# How long does an H atom stay on a Si–Ge surface?

An H atom on a silicon–germanium surface can leave from the site where it sits, or first move to a site of the other element. This guide derives the mean time to desorption in two ways and finds the full survival curve. At each **Predict** line, cover what follows and write down your own answer before reading on.

## 1. The model and its conventions

The surface is Si$_{1-x}$Ge$_x$, and the H atom is in one of two states: bound to Si or bound to Ge. Four constant rates, each a probability per unit time, govern it:

- $k_{\rm Si}$: desorption from Si,
- $k_{\rm Ge}$: desorption from Ge,
- $u$: transfer from Si to Ge,
- $w$: transfer from Ge to Si.

All four are positive. The hydrogen is dilute, which here means that other H atoms neither block a transfer nor change any rate. A desorbed atom does not return. All sites of one element are equivalent, so the present state alone fixes the future probabilities.

The atom starts on Si at $t=0$ and desorbs at the random time $t_{\rm des}$. The **residence time** counts the whole stay on the surface, on Si and on Ge together. Its mean is $\tau$. The **survival** $P(t)$ is the probability that the atom is still on the surface at time $t$.

Three abbreviations keep the algebra short:

$$a=k_{\rm Si}+u,\qquad d=k_{\rm Ge}+w,\qquad D=ad-uw .$$

Here $a$ and $d$ are the total rates of leaving a Si site and a Ge site.

**Predict.** Multiply out $D$. Which product cancels, and what sign does $D$ have?

The product $uw$ cancels:

$$D=k_{\rm Si}k_{\rm Ge}+k_{\rm Si}w+k_{\rm Ge}u>0 .$$

The result to be derived is

$$\boxed{\;\tau=\frac{k_{\rm Ge}+u+w}{k_{\rm Si}k_{\rm Ge}+k_{\rm Si}w+k_{\rm Ge}u}\;}$$

together with the statement that $P(t)$ is a sum of two exponentials, which reduces to one exponential when $k_{\rm Si}=k_{\rm Ge}$.

## 2. First derivation: solve the rate equations

### Step 1: write the balance

Let $S(t)$ and $G(t)$ be the probabilities of finding the atom on Si and on Ge.

**Predict.** Write $dS/dt$ and $dG/dt$. Which terms feed each state, and which drain it?

Each state is drained at its total leaving rate and fed by transfer from the other:

$$\dot S=-aS+wG,\qquad \dot G=uS-dG,\qquad S(0)=1,\quad G(0)=0 .$$

The survival is $P=S+G$. Adding the two equations cancels the transfer terms:

$$\dot P=-k_{\rm Si}S-k_{\rm Ge}G .$$

Hence $P(0)=1$ and $\dot P(0)=-k_{\rm Si}$.

### Step 2: reduce to one equation

Differentiate the first balance and insert the second:

$$\ddot S=-a\dot S+w(uS-dG).$$

The first balance also gives $wG=\dot S+aS$. Substitution leaves

$$\ddot S+(a+d)\dot S+DS=0 .$$

Exchanging the labels of the two states gives the same equation for $G$. The equation is linear, so the sum obeys it too:

$$\ddot P+(a+d)\dot P+DP=0 .$$

**Predict.** Try $P\propto e^{-\lambda t}$. What equation fixes $\lambda$, and can its two roots coincide?

The trial function requires $\lambda^2-(a+d)\lambda+D=0$, with roots

$$\lambda_\pm=\frac{a+d\pm\sqrt{(a-d)^2+4uw}}{2}.$$

Since $uw>0$, the square root is positive and the roots are different. Their sum $a+d$ and product $D$ are positive, so both roots are positive.

### Step 3: fix the weights

Write $P=A_-e^{-\lambda_-t}+A_+e^{-\lambda_+t}$. The two initial conditions are

$$A_-+A_+=1,\qquad \lambda_-A_-+\lambda_+A_+=k_{\rm Si}.$$

Solving them gives

$$A_-=\frac{\lambda_+-k_{\rm Si}}{\lambda_+-\lambda_-},\qquad A_+=\frac{k_{\rm Si}-\lambda_-}{\lambda_+-\lambda_-}.$$

This is the survival curve.

### Step 4: integrate the survival

The probability density of the desorption time is $-\dot P$.

**Predict.** How does the mean of $t$ with this density become an integral of $P$ itself?

Integrate by parts. The boundary term $tP$ vanishes at both ends because $P$ decays exponentially:

$$\tau=\int_0^\infty t\,(-\dot P)\,dt=\int_0^\infty P\,dt=\frac{A_-}{\lambda_-}+\frac{A_+}{\lambda_+}.$$

Insert the weights and use a common denominator:

$$\tau=\frac{\lambda_+^2-\lambda_-^2-k_{\rm Si}(\lambda_+-\lambda_-)}{\lambda_+\lambda_-(\lambda_+-\lambda_-)}
=\frac{\lambda_++\lambda_--k_{\rm Si}}{\lambda_+\lambda_-}.$$

The sum and product of the roots are $a+d$ and $D$, so

$$\tau=\frac{a+d-k_{\rm Si}}{D}=\frac{k_{\rm Ge}+u+w}{D}.$$

This is the boxed result.

## 3. Second derivation: count the visits

Set the differential equations aside and follow the atom from site to site. Its history is an alternating chain of stays on Si and Ge that ends with desorption. Consecutive stays on the same element are merged into one visit, since moves within an element leave the state unchanged.

### Step 1: describe one visit

A visit to Si lasts longer than $t$ with probability $e^{-at}$, so its mean length is $\theta_{\rm Si}=1/a$. It ends by transfer between $t$ and $t+dt$ with probability $u\,e^{-at}dt$.

**Predict.** What is the probability $p$ that a visit to Si ends on Ge? What is the probability $q$ that a visit to Ge ends on Si?

Integrating over all times gives

$$p=\frac{u}{a},\qquad q=\frac{w}{d},\qquad \theta_{\rm Ge}=\frac1d .$$

### Step 2: sum over the visits

The first visit to Si occurs with certainty. A further one requires a transfer to Ge and a transfer back, with probability $pq$. Visit number $n+1$ to Si therefore occurs with probability $(pq)^n$. Because $k_{\rm Si}$ and $k_{\rm Ge}$ are positive, $pq<1$, and the mean number of visits to Si is

$$N_{\rm Si}=\sum_{n=0}^{\infty}(pq)^n=\frac1{1-pq}.$$

**Predict.** How many visits to Ge are there on average?

Each visit to Si is followed by one to Ge with probability $p$, so $N_{\rm Ge}=pN_{\rm Si}$.

Each visit that occurs adds its mean length, whatever the earlier history. The expected total is thus

$$\tau=N_{\rm Si}\theta_{\rm Si}+N_{\rm Ge}\theta_{\rm Ge}=\frac{\theta_{\rm Si}+p\,\theta_{\rm Ge}}{1-pq}.$$

Insert the rates, then multiply numerator and denominator by $ad$:

$$\tau=\frac{1/a+u/(ad)}{1-uw/(ad)}=\frac{d+u}{ad-uw}=\frac{k_{\rm Ge}+u+w}{D}.$$

The boxed result appears again. The two terms also split the stay: the mean time on Si is $d/D$, and the mean time on Ge is $u/D$.

### Step 3: get the survival from the same chain

Use the average $\varphi(z)=\langle e^{-zt_{\rm des}}\rangle$ with $z>0$. The exponential of a sum of stays is a product, and successive stays are independent, so each stay contributes a factor. A Si stay that ends by transfer contributes

$$\int_0^\infty e^{-zt}\,u\,e^{-at}\,dt=\frac{u}{z+a}.$$

The other three ways to end a stay give $k_{\rm Si}/(z+a)$, $w/(z+d)$ and $k_{\rm Ge}/(z+d)$.

**Predict.** Sum over any number of round trips, followed by desorption from either element. What closed form results?

The round trips form a geometric series:

$$\varphi(z)=\frac{\dfrac{k_{\rm Si}}{z+a}+\dfrac{u}{z+a}\,\dfrac{k_{\rm Ge}}{z+d}}{1-\dfrac{uw}{(z+a)(z+d)}}
=\frac{k_{\rm Si}(z+d)+uk_{\rm Ge}}{(z+a)(z+d)-uw}.$$

Integration by parts relates this average to the survival:

$$\int_0^\infty e^{-zt}P(t)\,dt=\frac{1-\varphi(z)}{z}.$$

In $1-\varphi$ the terms without $z$ cancel, because $D=k_{\rm Si}d+uk_{\rm Ge}$. One factor $z$ then divides out:

$$\int_0^\infty e^{-zt}P(t)\,dt=\frac{z+k_{\rm Ge}+u+w}{(z+a)(z+d)-uw}.$$

The denominator is quadratic in $z$ and has the distinct zeros $z=-\lambda_-$ and $z=-\lambda_+$. Partial fractions turn the right-hand side into $A_-/(z+\lambda_-)+A_+/(z+\lambda_+)$, the transform of two exponentials. The weight of the slower one is

$$A_-=\frac{k_{\rm Ge}+u+w-\lambda_-}{\lambda_+-\lambda_-}=\frac{\lambda_+-k_{\rm Si}}{\lambda_+-\lambda_-},$$

where the last step uses $k_{\rm Ge}+u+w=\lambda_++\lambda_--k_{\rm Si}$. Since $P(0)=1$, the other weight is $A_+=1-A_-$. Both agree with the first derivation.

## 4. Read the survival curve

**Predict.** Suppose desorption from Ge is faster. Must both weights be positive?

Define $f(\lambda)=(\lambda-a)(\lambda-d)-uw$, whose zeros are $\lambda_\pm$. Two values locate $k_{\rm Si}$:

$$f(a)=-uw<0,\qquad f(k_{\rm Si})=u(k_{\rm Ge}-k_{\rm Si}).$$

The first places $a$ between the zeros, so $k_{\rm Si}<a<\lambda_+$. The second then distinguishes three cases:

| Rates | Position of $k_{\rm Si}$ | Survival |
|---|---|---|
| $k_{\rm Ge}>k_{\rm Si}$ | $k_{\rm Si}<\lambda_-$ | two exponentials, $A_+<0$ |
| $k_{\rm Ge}=k_{\rm Si}$ | $k_{\rm Si}=\lambda_-$ | one exponential, $A_+=0$ |
| $k_{\rm Ge}<k_{\rm Si}$ | $\lambda_-<k_{\rm Si}<\lambda_+$ | two exponentials, $A_+>0$ |

A negative $A_+$ does not make $P$ negative, since $P=S+G$ is a sum of probabilities. It describes a delay: the atom starts on the slowly desorbing element and must transfer before it can use the faster exit. The loss rate per surviving atom, $-\dot P/P$, starts at $k_{\rm Si}$ and tends to the larger value $\lambda_-$.

The effect on the mean follows by subtraction:

$$\tau-\frac1{k_{\rm Si}}=\frac{u\,(k_{\rm Si}-k_{\rm Ge})}{k_{\rm Si}D}.$$

Transfer to Ge therefore shortens the stay when $k_{\rm Ge}>k_{\rm Si}$.

## 5. A worked case

Take a model alloy with $x$ = 0.3 at 800 K. Its surface has the same composition and one H site per surface atom. The assumed desorption rates are $k_{\rm Si}$ = 0.5 s⁻¹ and $k_{\rm Ge}$ = 3 s⁻¹, and the assumed return rate is $w$ = 4 s⁻¹. An H atom on a Ge site has a free energy higher by an assumed $\Delta$ = 0.05 eV than on a Si site.

**Predict.** Is $u$ still free to choose?

It is not. Without desorption, transfer would lead to equilibrium, where detailed balance holds. The occupation ratio is the ratio of site numbers times a Boltzmann factor, so

$$\frac uw=\frac{x}{1-x}\,e^{-\Delta/k_{\rm B}T}.$$

This gives $u$ = 0.830 s⁻¹. Each transfer rate lies within a factor of two of the desorption rate from the same element, so transfer and desorption compete.

The boxed formula gives $\tau$ = 1.31 s, made up of 1.17 s on Si and 0.139 s on Ge. The survival has these parameters:

| Exponential | Rate (s⁻¹) | Weight |
|---|---:|---:|
| slow, $\lambda_-$ | 0.795 | 1.04 |
| fast, $\lambda_+$ | 7.54 | −0.0438 |

**Predict.** Compare $P(t)$ with the single exponential $e^{-t/\tau}$ of equal mean. Which is higher at first, and which at late times?

For $k_{\rm Ge}>k_{\rm Si}$ the initial loss rate $k_{\rm Si}$ is below $1/\tau$, so $P$ starts out higher. At late times $P$ decays at the rate $\lambda_-$. From $\tau=(\lambda_++\lambda_--k_{\rm Si})/(\lambda_+\lambda_-)$ and $k_{\rm Si}<\lambda_-$ it follows that $\tau>1/\lambda_-$. Thus $\lambda_->1/\tau$, and $P$ ends up lower.

| $t$ (s) | $P(t)$ | $e^{-t/\tau}$ |
|---:|---:|---:|
| 0.5 | 0.700 | 0.682 |
| 1 | 0.471 | 0.465 |
| 4 | 0.0434 | 0.0469 |

**Predict.** Multiply both transfer rates by a common factor $g$. Between which limits does $\tau$ move?

The formula becomes

$$\tau(g)=\frac{k_{\rm Ge}+g(u+w)}{k_{\rm Si}k_{\rm Ge}+g(k_{\rm Si}w+k_{\rm Ge}u)}.$$

The sign of its derivative is that of $u(k_{\rm Si}-k_{\rm Ge})$, so here $\tau$ falls steadily with $g$. At $g=0$ it is $1/k_{\rm Si}$ = 2 s. For $g\to\infty$ it tends to

$$\tau_\infty=\frac{u+w}{k_{\rm Si}w+k_{\rm Ge}u},$$

which is 1.08 s. The value for $g=1$ lies between these limits. All times in this section belong to the model with its assumed rates.

The common factor $g$ is varied in the plot of $\tau(g)$, with the desorption rates fixed at $k_{\rm Si}$ = 0.5 s⁻¹ and $k_{\rm Ge}$ = 3 s⁻¹ and the transfer rates equal to $g$ times $u$ = 0.830 s⁻¹ and $w$ = 4 s⁻¹. The mean falls from near $1/k_{\rm Si}$, where transfer is rare, and levels off towards $\tau_\infty$, where transfer is fast. At $g=1$ it is already closer to the fast-transfer limit.

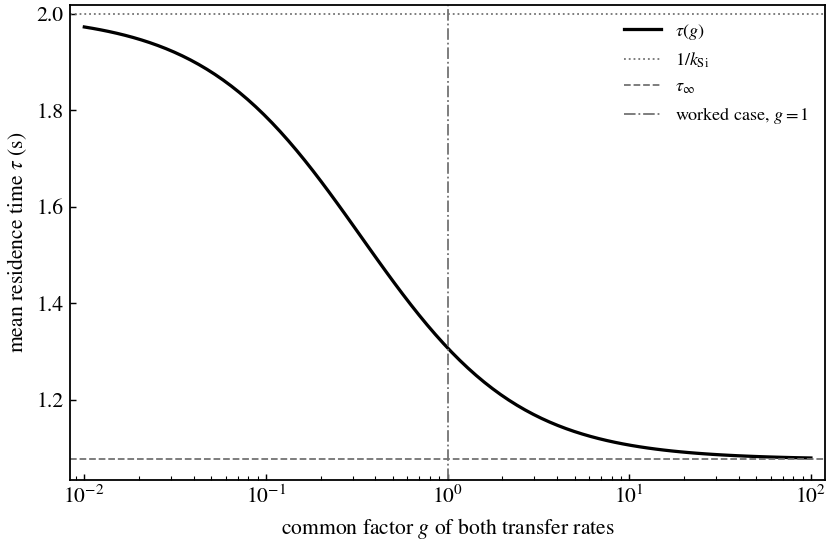

## 6. What each route assumes

Both routes use two states, equivalent sites within each element, independent H atoms, no return from the gas and a start on Si.

**The rate equations** assume constant rates from their first line. The weights in the form given also need $\lambda_+\neq\lambda_-$, which $uw>0$ guarantees. The survival comes first, and the mean is its integral.

**The visit count** needs less for the mean. The form

$$\tau=\frac{\theta_{\rm Si}+p\,\theta_{\rm Ge}}{1-pq}$$

requires finite mean stays, branching probabilities that are the same at every visit regardless of earlier history, and $pq<1$. The stays need not be exponentially distributed. Constant rates enter when $\theta_{\rm Si}$, $\theta_{\rm Ge}$, $p$ and $q$ are expressed through $k_{\rm Si}$, $k_{\rm Ge}$, $u$ and $w$. They enter again in the factors of $\varphi(z)$, on which the two-exponential survival rests.

**Predict.** Suppose the stays on Si are not exponential, but their mean and the branching probabilities are unchanged. Which conclusion survives?

The mean $\tau$ keeps its value, because the visit count uses the mean stays and branching probabilities alone. The derivation of the two-exponential survival no longer applies, because its factors used exponential stays.